Dear colleague,

If each site of a flat surface independently loses one layer of height $a$ with probability $p$ in each cycle, then $N$ cycles leave a mean depth $d$ and an rms roughness $\sigma$ given by
\begin{equation}\label{eq:result}
d=Npa,\qquad \sigma=a\sqrt{Np(1-p)} .
\end{equation}
The roughness grows as $\sqrt N$, and at fixed $N$ it is largest at $p=1/2$. You can reach these formulas by counting the histories of one site, or by balancing the width of a whole height map from one cycle to the next, and the second route needs weaker premises than the first.

\section*{The model and the measured width}

Picture your Al$_2$O$_3$ film as $M\ge2$ columns of equal area, each a stack of layers of height $a$. I call such a column a site. One cycle of thermal atomic layer etching consists of a modification step and a removal step, and in the model it takes off either the top layer of a site or nothing. Suppose that the first step modifies the top layer with probability $\theta$, and that the second removes a modified layer with probability $r$ and leaves an unmodified one in place. Then $p=\theta r$ in every cycle, provided that a modified layer which escapes removal begins the next cycle in the same state as an unmodified one. A cycle is incomplete when $p<1$, and it then removes less than a monolayer on average. I write $q=1-p$, and unless I say otherwise the film is thick enough that no site runs out of layers.

Let $x_{i,n}$ be 1 if site $i$ loses a layer in cycle $n$ and 0 if it does not. I count depth as positive into the film, from a fixed plane, so that after $n$ cycles the depth of site $i$ is
\begin{equation}\label{eq:depth}
z_{i,n}=z_{i,0}+a\sum_{\nu=1}^{n}x_{i,\nu}.
\end{equation}
A flat start means $z_{i,0}=0$ at every site. Angle brackets denote the average over repetitions of the whole etch. The quantities in \eqref{eq:result} are the mean and the standard deviation of the depth of one site after a flat start:
\begin{equation}
d=\langle z_{i,N}\rangle,\qquad \sigma^2=\langle (z_{i,N}-d)^2\rangle .
\end{equation}

From a single height map you obtain instead the mean level and the mean-square width about that level,
\begin{equation}\label{eq:map}
\bar z_n=\frac1M\sum_{i=1}^{M}z_{i,n},\qquad
W_n^2=\frac1M\sum_{i=1}^{M}(z_{i,n}-\bar z_n)^2 .
\end{equation}
A bar denotes the average over the sites of one map. I take the map to resolve every site and to contain no instrument noise. Both $\bar z_n$ and $W_n^2$ are random variables, so the quantity to compare with $\sigma^2$ is $\langle W_N^2\rangle$.

\section*{First route: counting histories}

I use three premises.
\begin{itemize}
\item[(A1)] The surface starts flat.
\item[(A2)] The $N$ outcomes at one site are mutually independent, and each is a removal with probability $p$.
\item[(A3)] The histories of any two different sites are independent of each other.
\end{itemize}

The history of a site is a string of $N$ zeros and ones. By (A2), a given string with $k$ ones has the probability $p^kq^{N-k}$, wherever the ones stand. By (A1), it ends at the depth $ka$. The number of such strings is the number of ways to choose $k$ cycles out of $N$, and different strings are mutually exclusive events. The probability of the depth $ka$ is therefore
\begin{equation}\label{eq:binom}
P_N(k)=\binom Nk p^kq^{N-k},\qquad k=0,1,\dots,N .
\end{equation}
By the binomial theorem these probabilities add up to $(p+q)^N=1$.

For the mean, cancel $k$ against the factorial in the binomial coefficient, which gives $k\binom Nk=N\binom{N-1}{k-1}$ for $k\ge1$. The term $k=0$ contributes nothing, and with $j=k-1$ the sum becomes
\begin{equation}\label{eq:first}
\langle k\rangle=\sum_{k=0}^{N}kP_N(k)
=Np\sum_{j=0}^{N-1}\binom{N-1}{j}p^jq^{N-1-j}=Np ,
\end{equation}
because the last sum is $(p+q)^{N-1}$.

The same cancellation made twice gives $k(k-1)\binom Nk=N(N-1)\binom{N-2}{k-2}$ for $k\ge2$. With $j=k-2$ and $N\ge2$,
\begin{equation}\label{eq:second}
\langle k(k-1)\rangle=N(N-1)p^2\sum_{j=0}^{N-2}\binom{N-2}{j}p^jq^{N-2-j}
=N(N-1)p^2 .
\end{equation}
The final expression also holds for $N=1$, where $k(k-1)$ vanishes for both possible values of $k$. Since $k^2=k(k-1)+k$, the variance is
\begin{equation}\label{eq:var}
\langle k^2\rangle-\langle k\rangle^2=N(N-1)p^2+Np-N^2p^2=Npq .
\end{equation}
Multiplying \eqref{eq:first} by $a$ and \eqref{eq:var} by $a^2$ gives $d=Npa$ and $\sigma^2=Npq\,a^2$, which is \eqref{eq:result}.

To pass from one site to your map, write the width as a sum over ordered pairs of sites:
\begin{equation}
W_N^2=\frac{1}{2M^2}\sum_{i=1}^{M}\sum_{j=1}^{M}(z_{i,N}-z_{j,N})^2 .
\end{equation}
Expanding the square shows that this equals $M^{-1}\sum_i z_{i,N}^2-\bar z_N^2$, as does the definition \eqref{eq:map}. The $M$ terms with $i=j$ vanish. In each of the other $M(M-1)$ terms the two depths have the same mean and, by (A3), are independent, so that their difference has the mean square $2\sigma^2$. Hence
\begin{equation}\label{eq:finite}
\langle W_N^2\rangle=\Bigl(1-\frac1M\Bigr)\sigma^2
=\Bigl(1-\frac1M\Bigr)Npq\,a^2 .
\end{equation}
As $M\to\infty$, the rms width of the map tends to the $\sigma$ of \eqref{eq:result}.

\section*{Second route: a balance over one cycle}

Here I use no probability distribution of the depth and no result of the first route. The initial surface may be rough, with finite second moments. Split each outcome into a constant part and a fluctuation, $x_{i,n}=p+\xi_{i,n}$, and take the following premises for every cycle.
\begin{itemize}
\item[(B1)] The mean removal is the same at every site: $\langle\xi_{i,n}\rangle=0$.
\item[(B2)] The fluctuation is uncorrelated with the surface on which the cycle acts: $\langle\xi_{i,n}z_{j,n-1}\rangle=0$ for all $i$ and $j$, including $i=j$.
\item[(B3)] The fluctuations at different sites in the same cycle are uncorrelated: $\langle\xi_{i,n}\xi_{j,n}\rangle=0$ for $i\ne j$.
\end{itemize}

An outcome that is 0 or 1 equals its own square. Thus $\langle x_{i,n}^2\rangle=\langle x_{i,n}\rangle=p$, and the strength of the fluctuation is fixed by its mean:
\begin{equation}\label{eq:noise}
\langle\xi_{i,n}^2\rangle=p-p^2=pq .
\end{equation}

According to \eqref{eq:depth}, one cycle moves a site and the mean level of the map by
\begin{equation}\label{eq:step}
z_{i,n}=z_{i,n-1}+ap+a\xi_{i,n},\qquad
\bar z_n=\bar z_{n-1}+ap+a\bar\xi_n ,
\end{equation}
where $\bar\xi_n=M^{-1}\sum_i\xi_{i,n}$. By (B1), each cycle advances the expected level by $ap$, and the mean depth removed in $N$ cycles is
\begin{equation}
\langle\bar z_N\rangle-\langle\bar z_0\rangle=Npa .
\end{equation}

Now let $h_{i,n}=z_{i,n}-\bar z_n$ be the depth relative to the mean level. Subtracting the two equations \eqref{eq:step} removes the uniform advance:
\begin{equation}
h_{i,n}=h_{i,n-1}+a(\xi_{i,n}-\bar\xi_n).
\end{equation}
Square this and average over the sites. The product of $\bar\xi_n$ with $h_{i,n-1}$ drops out, because the relative depths sum to zero. What remains is an identity for each individual etch:
\begin{equation}\label{eq:balance}
W_n^2=W_{n-1}^2+\frac{2a}{M}\sum_{i=1}^{M}h_{i,n-1}\xi_{i,n}
+a^2\Bigl(\frac1M\sum_{i=1}^{M}\xi_{i,n}^2-\bar\xi_n^{\,2}\Bigr).
\end{equation}
The second term on the right couples the new removal to the existing relief. The third is the mean-square width that the cycle would create on a flat surface.

Average \eqref{eq:balance} over repetitions. Each $h_{i,n-1}$ is a linear combination of the depths $z_{j,n-1}$, so the coupling term vanishes by (B2). In the double sum for $\bar\xi_n^{\,2}$, premise (B3) removes the terms with $i\ne j$, and \eqref{eq:noise} gives the $M$ others:
\begin{equation}\label{eq:meannoise}
\langle\bar\xi_n^{\,2}\rangle=\frac1{M^2}\sum_{i,j}\langle\xi_{i,n}\xi_{j,n}\rangle=\frac{pq}{M}.
\end{equation}
Every cycle therefore adds the same amount to the expected mean-square width:
\begin{equation}
\langle W_n^2\rangle-\langle W_{n-1}^2\rangle=\Bigl(1-\frac1M\Bigr)pq\,a^2 .
\end{equation}
On summing from $n=1$ to $N$ the intermediate widths cancel, and
\begin{equation}\label{eq:rough}
\langle W_N^2\rangle=\langle W_0^2\rangle+\Bigl(1-\frac1M\Bigr)Npq\,a^2 .
\end{equation}
For a flat start this is \eqref{eq:finite}. For a rough start, the initial width and the width made by the etch add in quadrature.

The same balance applies to one site. Its deviation $u_{i,n}=z_{i,n}-\langle z_{i,n}\rangle$ changes by $a\xi_{i,n}$ in cycle $n$, so that
\begin{equation}\label{eq:site}
\langle u_{i,n}^2\rangle=\langle u_{i,n-1}^2\rangle
+2a\langle u_{i,n-1}\xi_{i,n}\rangle+pq\,a^2 .
\end{equation}
The middle term vanishes by (B1) and (B2). From a flat start, $N$ steps give $\sigma^2=Npq\,a^2$, which completes the second derivation of \eqref{eq:result}. Applied to $\bar z_n$ with \eqref{eq:meannoise}, this argument gives the variance $\sigma^2/M$ for the mean level. That is the part of $\sigma^2$ missing from \eqref{eq:finite}: you discard it when you refer each map to its own mean.

\section*{Fixed cycle number and fixed depth}

By \eqref{eq:result}, four times as many cycles give four times the depth and twice the roughness. For $0<p<1$ the relative roughness $\sigma/d=\sqrt{q/(Np)}$ thus falls while $\sigma$ itself rises. Completing the square in $p$ gives
\begin{equation}
\sigma^2=Na^2\Bigl[\frac14-\Bigl(p-\frac12\Bigr)^2\Bigr].
\end{equation}
At fixed $N$ the roughness is symmetric under the exchange of $p$ and $1-p$, and it reaches its maximum $a\sqrt N/2$ at $p=1/2$. It vanishes at $p=0$, where no site moves, and at $p=1$, where all sites move together.

If you etch to a prescribed depth, you must instead choose $N=d/(pa)$, which I take to be a whole number. With the etch per cycle $g=pa$, eliminating $N$ gives
\begin{equation}\label{eq:fixed}
\sigma^2=ad\,(1-p)=d\,(a-g).
\end{equation}
At fixed depth the roughness decreases steadily with $p$ and has no maximum at $p=1/2$. Making the cycles weaker and more numerous raises it, towards the limit $\sqrt{ad}$ as $p\to0$.

Which removal probability leaves you the roughest surface? The plot shows $\sigma$ against $p$ for the layer height $a=0.217$~nm assumed in the model below, at a fixed $N=100$ cycles and at a fixed mean depth $d=9.74$~nm, with $d/(pa)$ treated as continuous. At fixed $N$ the roughness peaks at $p=1/2$, whereas at fixed $d$ it falls steadily from the limit $\sqrt{ad}=1.45$~nm; the curves cross at $p=0.45$, where both describe the same etch.

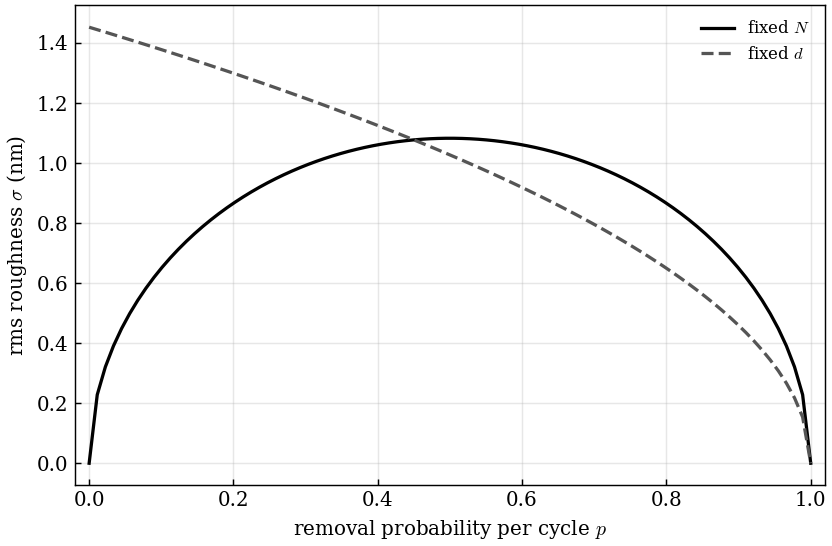

Equation \eqref{eq:rough} also lets you determine both parameters from a series of maps with $0<p<1$. The slope of mean depth against cycle number is $g$. The slope of $\langle W_N^2\rangle$ against mean depth, divided by $1-1/M$, is a length $\lambda=a(1-p)$ that does not depend on the initial width. Therefore
\begin{equation}
a=g+\lambda,\qquad p=\frac{g}{g+\lambda}.
\end{equation}

For a numerical model of Al$_2$O$_3$ I take the compiled lattice constant $c=12.991$~\AA{} of corundum (Lallet 2009) and assume that this length is divided into 6 equal removable layers, so that $a=0.217$~nm. The removal probabilities in the table are assumed as well, and the results belong to the model. The second and third columns refer to $N=100$ cycles. The last two refer to a fixed mean depth of $K=45$ layers, or 9.74~nm.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{fixed $N$} & \multicolumn{2}{c}{fixed $d$}\\
$p$ & $d$ (nm) & $\sigma$ (nm) & $N$ & $\sigma$ (nm)\\
\hline
0.1 & 2.17 & 0.650 & 450 & 1.38\\
0.25 & 5.41 & 0.938 & 180 & 1.26\\
0.5 & 10.8 & 1.08 & 90 & 1.03\\
0.75 & 16.2 & 0.938 & 60 & 0.726\\
0.9 & 19.5 & 0.650 & 50 & 0.459\\
\hline
\end{tabular}
\end{center}

\section*{What the first route assumes}

The counting uses (A2) to assign a probability to every complete history, and it needs the same $p$ in every cycle so that strings with equal numbers of ones have equal weight. It uses (A1) to identify the number of removals with the depth. Premise (A3) enters at the last step, from $\sigma$ to the width of a map.

In return you obtain the whole distribution \eqref{eq:binom}, including its tails. Suppose that the film is $K$ layers thick and lies on a stop layer that does not etch and does not affect the removal above it. Draw outcomes for all $N$ cycles and disregard those that come after a site has reached the stop. A site is still covered if its string contains fewer than $K$ ones, so for $N\ge K$ the expected covered fraction is
\begin{equation}\label{eq:clear}
f_N=\sum_{k=0}^{K-1}P_N(k).
\end{equation}
For the model with $K=45$ and $p=0.25$, the nominal $K/p=180$ cycles leave 47.1\% of the sites covered, and 240 cycles leave 0.881\%.

\section*{What the second route assumes}

The balance uses means and pair correlations, and no higher moments. Its premises follow from those of the first route: (A2) gives (B1) and the case $i=j$ of (B2), while (A3) gives the rest of (B2) and (B3). The balance also admits a rough start. It admits a prescribed probability $p_n$ that changes from cycle to cycle as well, since each cycle is treated separately; $Np$ is then replaced by $\sum_n p_n$ and $Npq$ by $\sum_n p_n(1-p_n)$.

The premises of the first route do not follow from those of the second, even for a flat start and constant $p$. Take independent sites, $N=3$ and $p=1/2$. Let the first two outcomes at a site be independent, and let the third be a removal when the first two differ. The histories 000, 011, 101 and 110 then each have probability $1/4$. Dropping the site index,
\begin{equation}
\langle x_3(x_1+x_2)\rangle=\frac12=\langle x_3\rangle\langle x_1+x_2\rangle ,
\end{equation}
so (B2) holds in the third cycle as it does in the first two. The depth is 0 with probability $1/4$ and $2a$ with probability $3/4$. Its mean $3a/2$ and variance $3a^2/4$ agree with \eqref{eq:result}, yet the fraction of untouched sites is $1/4$, where \eqref{eq:binom} gives $1/8$. If your depths and widths agree with \eqref{eq:result}, that agreement therefore does not establish the binomial distribution or the covered fraction \eqref{eq:clear}.

\section*{What both routes assume}

Both routes exclude correlations between sites. Keep (B1) and (B2), but replace (B3) by $\langle\xi_{i,n}\xi_{j,n}\rangle=pq\,\rho_{ij}$, with fixed correlation coefficients $\rho_{ij}$ and $\rho_{ii}=1$. The double sum in \eqref{eq:meannoise} changes, and \eqref{eq:rough} becomes
\begin{equation}
\langle W_N^2\rangle=\langle W_0^2\rangle
+\Bigl(1-\frac1{M^2}\sum_{i,j}\rho_{ij}\Bigr)Npq\,a^2 .
\end{equation}
If the sites are removed together in independent patches of $m$ sites each, with $m$ dividing $M$, the bracket is $1-m/M$. The growth of the mean-square width remains linear in $N$. For $m=M$ a flat map stays flat, and $\sigma$, which \eqref{eq:site} leaves unchanged, describes the scatter of the depth between your runs.

Both routes also exclude a correlation between removal and the depth already reached. The coupling term in \eqref{eq:balance} is positive on average if removal is positively correlated with relative depth, and negative if protruding sites are favoured. As an example, let each site keep its own probability $p_i$ for the whole etch, with its outcomes independent once $p_i$ is given. Let the $p_i$ be drawn independently for each repetition from a distribution on $[0,1]$ with mean $p$ and variance $s^2>0$. Averaging \eqref{eq:first} and \eqref{eq:second} over $p_i$ gives $\langle k\rangle=Np$ and $\langle k(k-1)\rangle=N(N-1)(p^2+s^2)$, whence
\begin{equation}\label{eq:memory}
d=Npa,\qquad \sigma^2=a^2\bigl[Npq+N(N-1)s^2\bigr].
\end{equation}
The balance gives the same answer. Two different cycles at one site now have the covariance $s^2$, so the middle term of \eqref{eq:site} is $2a^2(n-1)s^2$, and its sum over $n$ is $a^2N(N-1)s^2$.

The two terms in \eqref{eq:memory} are equal at $N=1+pq/s^2$, and $\sigma/N$ tends to $as$ as $N\to\infty$. With $p=0.25$ and an assumed spread $s=0.05$, they are equal at 76 cycles, and the model's roughness after 100 cycles is 1.43~nm instead of 0.938~nm. The mean depth is unchanged. A constant etch per cycle therefore cannot reveal this memory to you, whereas a term quadratic in $N$ in the mean-square width can.

Finally, both routes assume that a cycle removes at most one layer from a site. Keep (B1) to (B3), but let $x$ be any non-negative whole number, with mean $p\le1$ and finite variance $v$. Then $v$ replaces $pq$ in \eqref{eq:noise}, and \eqref{eq:site} gives
\begin{equation}
\sigma^2=Na^2v,\qquad v=p(1-p)+\langle x(x-1)\rangle\ge p(1-p),
\end{equation}
because $x(x-1)$ is non-negative for every whole number. For a Poisson distribution $v=p$, and the maximum at $p=1/2$ disappears. Equality holds when $x$ is confined to 0 and 1. Among all removal laws that take off whole layers and satisfy (B1) to (B3) with the same $a$ and the same mean $p\le1$, the self-limited cycle thus gives you the smallest roughness after $N$ cycles, and that smallest value is \eqref{eq:result}.